\section*{Effusion over Si$_3$N$_4$: a wrong attempt and the Whitman--Motzfeldt correction}

The first attempt below is \textbf{wrong}: it assumes that a small orifice guarantees equilibrium whatever the vaporisation coefficient.

\subsection*{The model}

A flat sample covers the floor, of area $A_s$, of an isothermal cylindrical cell and decomposes:
\begin{equation}
\mathrm{Si_3N_4(s)} \rightleftharpoons 3\,\mathrm{Si(s)} + 2\,\mathrm{N_2(g)}.
\end{equation}
Both solids have unit activity. Ideal N$_2$, of molecular mass $m=28$ amu, is taken as the sole gas. It escapes into vacuum through an orifice of area $A_o$ in the lid, in steady free molecular flow between inert, diffusely reflecting walls.

Streams entering the cell body or the orifice are taken as uniform and cosine distributed. They pass through with probabilities $W_c$ and $W_o$, the transmission factors. Gas at pressure $p$ delivers the flux
\begin{equation}
\Gamma(p)=\frac{p}{\sqrt{2\pi m k_BT}}.
\end{equation}
The sample emits $a\Gamma(p_{\mathrm{eq}})$ and recaptures a fraction $a$ of the incident molecules, where the vaporisation coefficient $a$ is constant and $p_{\mathrm{eq}}$ is the equilibrium pressure. The mass-loss rate $\dot M=mJ$, with $J$ molecules escaping per unit time, defines the Knudsen pressure $p_K$:
\begin{equation}\label{eq:pk}
J=W_oA_o\Gamma(p_K),\qquad p_K=\frac{\dot M}{W_oA_o}\sqrt{\frac{2\pi k_BT}{m}}.
\end{equation}

Take $T=1500$ K, a cell diameter of $10$ mm and an orifice diameter of $1$ mm. Readings are simulated with the assumed values $W_o=0.8$, $W_c=0.6$, $a=0.0001$ and $p_{\mathrm{eq}}=5$ Pa, so all numerical results belong to the model.

\subsection*{The wrong attempt}

\textbf{Line 1.} The reading $\dot M=2.32 \times 10^{-11}$ kg/s gives $p_K=0.0617$ Pa.

\textbf{Line 2.} Of the molecules reaching the lid, the fraction escaping is
\begin{equation}
f=\frac{W_oA_o}{A_s}=0.0080.
\end{equation}

\textbf{Line 3.} Since $f\ll1$, the gas is at equilibrium, and $p_{\mathrm{eq}}=p_K$.

\textbf{Line 4.} With $p^\circ=100$ kPa, the standard Gibbs energy of decomposition per mole of Si$_3$N$_4$,
\begin{equation}\label{eq:dg}
\Delta_rG^\circ=-2RT\ln\frac{p_{\mathrm{eq}}}{p^\circ},
\end{equation}
comes out as $357$ kJ/mol (wrong).

\subsection*{The symptom}

\emph{Predict: if Line 3 holds, what happens when the orifice diameter is halved at fixed $W_o$?}

The rate should fall to one quarter, leaving $p_K$ unchanged. Instead the reading is $2.24 \times 10^{-11}$ kg/s, still $96.4$\% of the first, and $p_K$ rises to $0.238$ Pa. By Eq.~\eqref{eq:dg}, the equilibrium pressure is fixed by temperature. A pressure that depends on the orifice cannot be it.

\subsection*{The faulty line}

\emph{Predict: with what should the leak have been compared?}

With the supply from the sample. Write $E=A_s\Gamma(p_{\mathrm{eq}})$. The leak $J=fA_s\Gamma(p_K)$ cannot exceed the gross emission $aE$, so
\begin{equation}
\frac{p_K}{p_{\mathrm{eq}}}\le\frac{a}{f}.
\end{equation}
Here $a/f=0.0125$, which rules out equilibrium. Line 3 is at fault: it compares $f$ with 1 and ignores $a$.

\subsection*{The mended derivation}

Let $U$ and $D$ count molecules moving up and down per unit time, with index 0 just above the sample and 1 just below the lid. The balances at the sample, across the body and at the lid are
\begin{equation}
\begin{aligned}
U_0&=aE+(1-a)D_0,\\
U_1&=W_cU_0+(1-W_c)D_1,\\
D_0&=W_cD_1+(1-W_c)U_0,\\
D_1&=(1-f)U_1.
\end{aligned}
\end{equation}

\emph{Predict: what does each balance say about the net flow?}

In the steady state $J=U_0-D_0=U_1-D_1$. Substitution gives
\begin{equation}
J=a(E-D_0)=W_c(U_0-D_1)=fU_1.
\end{equation}
Now climb from the sample to the lid:
\begin{equation}
D_0=E-\frac{J}{a},\quad U_0=D_0+J,\quad D_1=U_0-\frac{J}{W_c},\quad U_1=D_1+J.
\end{equation}

\emph{Predict: what constant accompanies $1/a+1/W_c$ when these are added?}

Each of the two switches from a downward to an upward stream adds $J$, so
\begin{equation}
E=U_1+JB,\qquad B=\frac1a+\frac1{W_c}-2.
\end{equation}
Since $J=fU_1$, Eq.~\eqref{eq:pk} gives $U_1=A_s\Gamma(p_K)$. Dividing by $U_1$ yields the Whitman--Motzfeldt equation, valid under the premises of the model:
\begin{equation}\label{eq:wm}
p_{\mathrm{eq}}=p_K\left[1+\frac{W_oA_o}{A_s}\left(\frac1a+\frac1{W_c}-2\right)\right].
\end{equation}
Near-equilibrium requires $fB\ll1$, which becomes $f\ll a$ when $a\ll W_c$. At fixed $a$, $p_K\to p_{\mathrm{eq}}$ as $f\to0$, but no fixed orifice serves for every $a$.

Solving Eq.~\eqref{eq:wm} for $p_K$ gives the curves in the figure, drawn against the orifice diameter for four values of $a$, with $W_o=0.8$, $W_c=0.6$, $p_{\mathrm{eq}}=5$ Pa and a cell diameter of 10 mm. Every curve approaches $p_{\mathrm{eq}}$ as the orifice shrinks, but the smaller $a$ is, the smaller the orifice must be. Our two readings, with $a=0.0001$, lie far below this plateau, where $fB\gg1$ and $p_K$ varies nearly as the inverse square of the diameter.

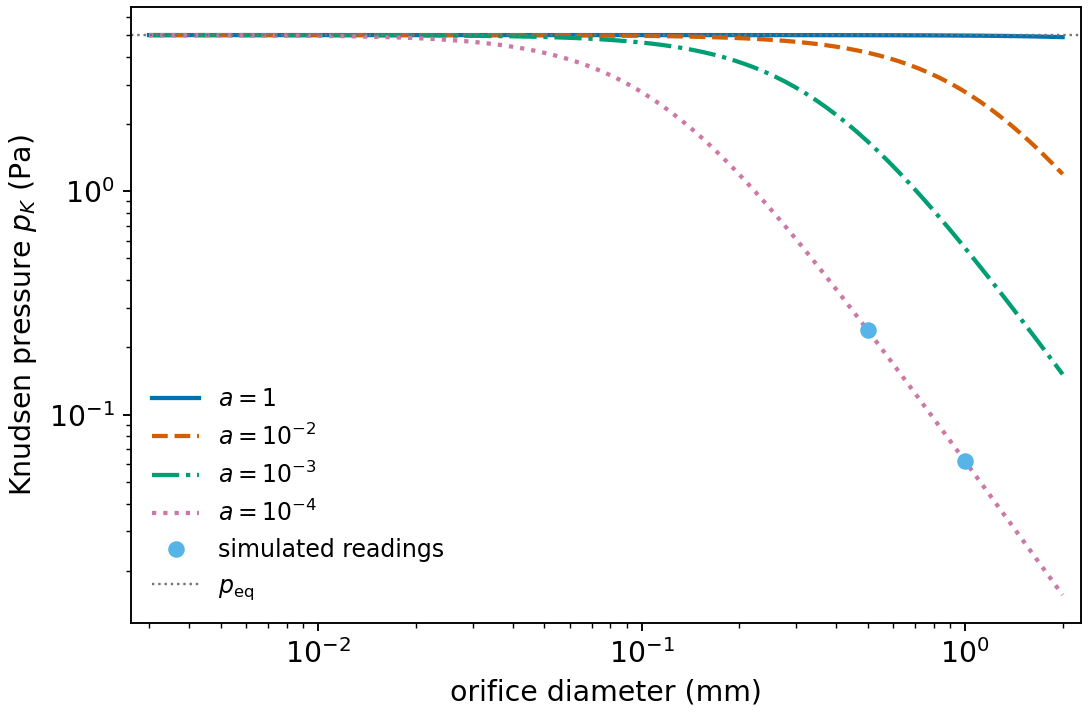

The symptom follows too. The flow $J=fE/(1+fB)$ approaches $E/B$, independent of the orifice, when $fB\gg1$. Our two orifices have $fB=80.0$ and $20.0$.

\subsection*{The size of the error}

\emph{Predict: is the Gibbs energy of Line 4 too high or too low?}

By Eq.~\eqref{eq:wm}, the attempt underestimates the pressure by a factor of $81.0$. Its Gibbs energy is therefore too high by
\begin{equation}
2RT\ln(1+fB)=110\ \mathrm{kJ/mol},
\end{equation}
the model's correct value being $247$ kJ/mol. With $a=1$, the correction $fB$ for the first orifice would be $0.53$\%. With $a=0.0001$, reducing it to $1$\% at fixed $W_o$ takes an orifice diameter of $0.0112$ mm.

\emph{Predict: can the two readings give $p_{\mathrm{eq}}$ without knowledge of $a$?}

They can, because $1/p_K=(1+fB)/p_{\mathrm{eq}}$ is linear in $f$. Eliminating $B$ between the first and second orifices gives
\begin{equation}
p_{\mathrm{eq}}=\frac{f_1-f_2}{f_1/p_{K,2}-f_2/p_{K,1}}=5\ \mathrm{Pa},
\end{equation}
which recovers the model's equilibrium pressure.